# Changing the step cap in a damped Newton solver

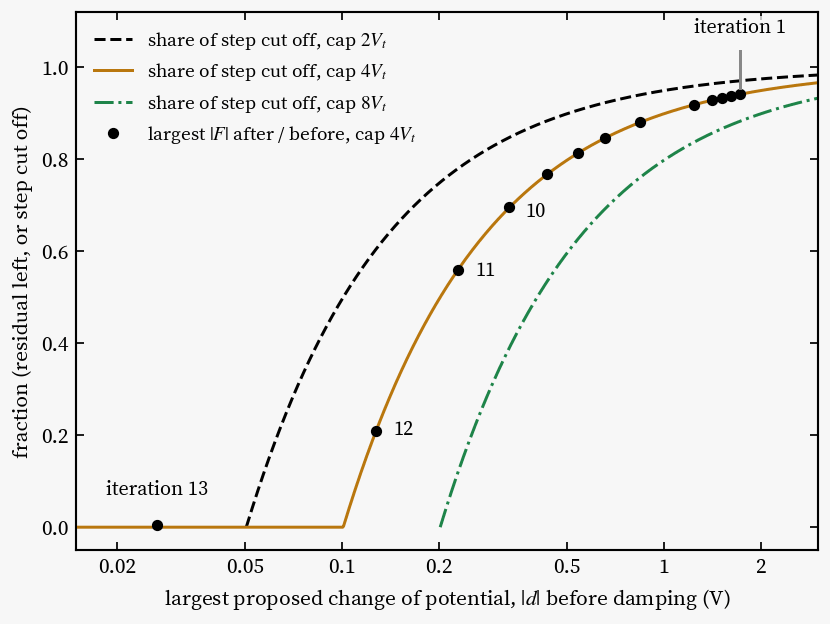

A Newton solver is finding the electrostatic potential in a model metal–semiconductor contact with silicon-like material values. At each iteration it proposes a change of potential $d$ at every mesh node. If the largest $|d|$ exceeds a cap, the whole step is scaled down to fit. The residual $F$ measures how badly the Poisson equation is still violated. The thermal voltage $V_t = kT/q$ is about 0.025 V here.

The black points come from a run with cap $4V_t$. Suppose you return to the start of iteration 11 and take that single step with cap $8V_t$ instead. If the residual keeps responding to the cut as it does in this run, about what fraction of the largest $|F|$ remains after the step?

- **A.** 0.12
- **B.** 0.28
- **C.** 0.56
- **D.** 0.78

## Answer: A

The points sit on the orange curve, so the fraction of residual left equals the share of the step cut off. This is Newton's linear approximation at work: a full step would cancel the residual, so taking a fraction $\lambda$ of it leaves

$$F_{\text{after}} \approx (1-\lambda)\,F_{\text{before}}.$$

The proposal at the start of iteration 11 doesn't depend on the cap used next, so stay at the same horizontal position and go straight down from point 11 to the green curve.

The run itself offers a check. Two successive steps of at most $4V_t$ can cover the same distance as one of $8V_t$, if they point the same way. Multiply the heights of points 11 and 12: the product is also about 0.12.

## Why the others fail

**B** halves the residual that remains. Doubling the cap doubles the part *removed*, as long as the step is still being cut: from 0.44 to 0.88.

**C** leaves the result unchanged. That would be right if the proposal already fitted under the old cap, on the flat part of the orange curve. Point 11 lies on the rising part, where the cap is active.

**D** comes from the black dashed curve, which belongs to cap $2V_t$. It shows the effect of halving the cap.

## What the cap trades

A larger cap saves iterations only while the linear approximation holds. The electron density varies as $e^{\psi/V_t}$, where $\psi$ is the potential, so a change of $4V_t$ can multiply it by about 55, and a change of $8V_t$ by about 3000. The green curve tells you how much of a step is cut; it doesn't guarantee that a whole run with that cap would behave as well.

The run behind this needed 0.22 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
